# Adiabatic runaway in sub-melt laser annealing

**Premises and symbols.** A solid fills $z>0$ and starts at a uniform temperature. Its local temperature rise is $\theta(z,t)$, and its absorption coefficient is $\alpha(\theta)=\alpha_0e^{\theta/T_s}$ with $\alpha_0,T_s>0$. The heat capacity per volume, $C$, is constant. Absorbed light becomes heat at once and on the spot, heat does not diffuse, and the transit time of the light is set to zero. $I(z,t)$ is the intensity inside the solid, and

$$\Phi(z,t)=\int_{-\infty}^{t}I(z,t')\,dt',\qquad F(t)=\Phi(0,t).$$

$F$ is thus the *transmitted* fluence, counted just below the surface.

## Comment 1, on "integrate over the pulse"

**Problem 1.** The pulse has an arbitrary shape in time. Why does the surface rise depend on $F$ alone, and what is it?

**Solution.** The heat balance at any depth is

$$C\,\frac{\partial\theta}{\partial t}=\alpha_0e^{\theta/T_s}I .$$

The temperature factor moves to the left:

$$e^{-\theta/T_s}\,\frac{\partial\theta}{\partial t}=\frac{\alpha_0}{C}\,I .$$

Both sides are now time derivatives. Integration from $\theta=0$, $\Phi=0$ gives

$$T_s\left(1-e^{-\theta/T_s}\right)=\frac{\alpha_0\Phi}{C}.$$

The intensity has entered through its time integral, so the pulse shape has dropped out. At the surface $\Phi=F$, and solving for the rise gives

$$\boxed{\;\theta_0=-T_s\ln\!\left(1-\frac{F}{F_\ast}\right),\qquad F_\ast=\frac{C\,T_s}{\alpha_0}\;}$$

for $0\le F<F_\ast$. As $F\to F_\ast$ the logarithm diverges.

## Comment 2, on "the absorption rises with temperature, hence runaway"

**Problem 2.** Replace the exponential by its first-order form $\alpha=\alpha_0(1+\theta/T_s)$. Does the surface still run away at a finite fluence?

**Solution.** For any positive $\alpha(\theta)$, the surface balance reads $C\,d\theta_0/dF=\alpha(\theta_0)$. The fluence needed for a rise $\theta_0$ is therefore

$$F=C\int_0^{\theta_0}\frac{d\theta}{\alpha(\theta)} .$$

Runaway at a finite fluence requires this integral to converge as $\theta_0\to\infty$. With the exponential it does, and its limit is $CT_s/\alpha_0=F_\ast$. With the first-order form it grows as a logarithm without bound. Writing $u_0=F/F_\ast$, that form gives

$$\theta_0=T_s\left(e^{u_0}-1\right),$$

which is finite at $u_0=1$. Rising absorption is thus not enough: the integral of $1/\alpha$ must converge.

The expansion of the full result shows where the two forms part:

$$\frac{\theta_0}{T_s}=u_0+\frac{u_0^2}{2}+\frac{u_0^3}{3}+\dots,\qquad e^{u_0}-1=u_0+\frac{u_0^2}{2}+\frac{u_0^3}{6}+\dots$$

They agree through second order and differ from the third. The leading term $T_su_0=\alpha_0F/C$ is the rise at constant absorption.

The three heating curves start out together, but only the one for exponential absorption turns steeply upward as $u_0$ approaches 1; the first-order form continues to climb gently. The figure shows the scaled surface rise $\theta_0/T_s$ against $u_0=F/F_\ast$, so no material parameter has to be fixed.

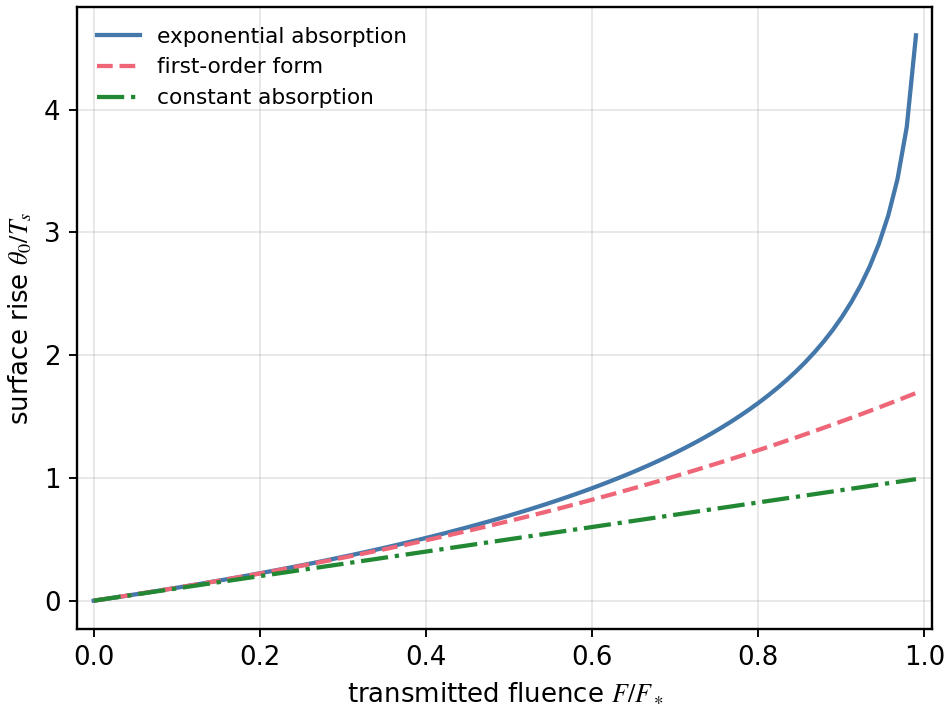

## Comment 3, on "the temperature diverges"

**Problem 3.** A finite fluence carries finite energy. How can it produce an infinite surface temperature?

**Solution.** The depth profile answers this. Attenuation obeys $\partial I/\partial z=-\alpha I$, and the heat balance turns the right side into $-C\,\partial\theta/\partial t$. Integration over time gives

$$\frac{\partial\Phi}{\partial z}=-C\theta .$$

Use the scaled quantities $s=\theta/T_s$, $u=\Phi/F_\ast$ and $x=\alpha_0z$. Then $\partial u/\partial x=-s$, while Problem 1 gives $u=1-e^{-s}$ at every depth. Together they yield

$$\frac{\partial s}{\partial x}=-s\,e^{s}.$$

Separation from the surface value $s_0=\theta_0/T_s$ gives

$$\alpha_0z=E_1(s)-E_1(s_0),\qquad E_1(s)=\int_s^\infty\frac{e^{-q}}{q}\,dq .$$

The heat stored per area follows by changing the variable from $z$ to $s$:

$$\int_0^\infty C\theta\,dz=\frac{CT_s}{\alpha_0}\int_0^{s_0}e^{-q}\,dq=F_\ast\left(1-e^{-s_0}\right)=F .$$

Energy is conserved. As $F\to F_\ast$, $E_1(s_0)\to0$ and the profile tends to $\alpha_0z=E_1(s)$. The rise is then finite at every $z>0$ and infinite at $z=0$, yet the area under the profile is finite. For example, the rise equals $T_s$ at the depth where $\alpha_0z=E_1(1)=$ 0.219.

## Comment 4, on "no heat diffusion"

**Problem 4.** Let the solid have a constant thermal conductivity $\kappa>0$ and the pulse a duration $\tau$. Up to what fluence is the diffusion length $\ell=\sqrt{\kappa\tau/C}$ shorter than the length over which the adiabatic profile falls at the surface?

**Solution.** Define the local fall length as $\theta/|\partial\theta/\partial z|$. With the slope from Problem 3,

$$\frac{\theta}{|\partial\theta/\partial z|}=\frac{s}{\alpha_0\,s\,e^{s}}=\frac{1}{\alpha(\theta)} .$$

The fall length is the local absorption length, and it shrinks as the surface heats. The condition $\ell<1/\alpha(\theta_0)$ reads $\alpha_0\ell<e^{-s_0}$. Since $e^{-s_0}=1-F/F_\ast$, it becomes

$$F<F_d=F_\ast\,(1-\alpha_0\ell),$$

which requires $\alpha_0\ell<1$. For every $\kappa>0$ and $\tau>0$, $F_d$ lies below $F_\ast$. The ordering of lengths is therefore lost before the divergence is reached: $F_\ast$ is the scale of the heating law, and the infinite temperature belongs to the model with $\kappa=0$. The condition compares two lengths and is not an error bound.

## Comment 5, on "insert the numbers"

**Problem 5.** Silicon at 300 K receives a rectangular pulse of 10 ns at 694 nm. The surface is to rise by 600 K without melting. Find the transmitted and incident fluences, the course of the heating, the heated depth, and the effect of a fluence 5 % too high.

**Solution.** The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $C$ | 2 J/(cm³ K) |
| $\alpha_0$ at the starting temperature | 2000 cm⁻¹ |
| $T_s$ | 400 K |
| Reflectance $\mathcal R$, held constant | 0.35 |

The surface is assumed to stay solid throughout. The results below are those of this model.

*Photon energy.* One photon carries $hc/\lambda=$ 1.79 eV, more than the compiled band gap of 1.12 eV at 300 K (Wing 2021). An electron–hole pair at the band edges holds the fraction 0.627 of that energy until it recombines. The premise of instant heating counts this part as heat from the start.

*Fluence.* The runaway scale is $F_\ast=$ 0.400 J/cm². The required rise needs

$$F=F_\ast\left(1-e^{-\theta_0/T_s}\right),$$

which is 0.311 J/cm² transmitted, or 0.777 of $F_\ast$. Division by $1-\mathcal R$ gives 0.478 J/cm² incident. The same transmitted fluence at constant absorption $\alpha_0$ would give a rise of 311 K, and the first-order form of Problem 2 would give 470 K.

*Course of the heating.* Halfway through the rectangular pulse, half the fluence has entered. The surface has then risen by 197 K. The second half of the pulse supplies the remaining 403 K, which is the larger part.

*Heated depth.* The rise falls to half its surface value at

$$z_{1/2}=\frac{E_1(s_0/2)-E_1(s_0)}{\alpha_0},$$

which is 1.20 µm. Constant absorption would give $\ln 2/\alpha_0=$ 3.47 µm. The temperature-dependent absorption concentrates the heat nearer the surface.

*Diffusion.* The compiled conductivity of silicon, 130 W/(m K) (Ioffe Institute), is held constant here. It gives $\ell=$ 0.806 µm. At the end of the pulse the surface absorption length is 1.12 µm, so the ordering of Problem 4 holds. It is lost at $F_d=$ 0.336 J/cm², where the adiabatic rise is 730 K.

*Fluence error.* If the fluence is 5 % too high, the logarithm gives a rise of 677 K instead of 600 K, an excess of 12.8 %. For small errors the amplification factor is

$$\frac{d\ln\theta_0}{d\ln F}=\frac{u_0}{(1-u_0)\,[-\ln(1-u_0)]},$$

which equals 2.32 at the chosen fluence. It grows without bound as $u_0\to1$, so the control of fluence needed for a given temperature tolerance tightens as $F_\ast$ is approached.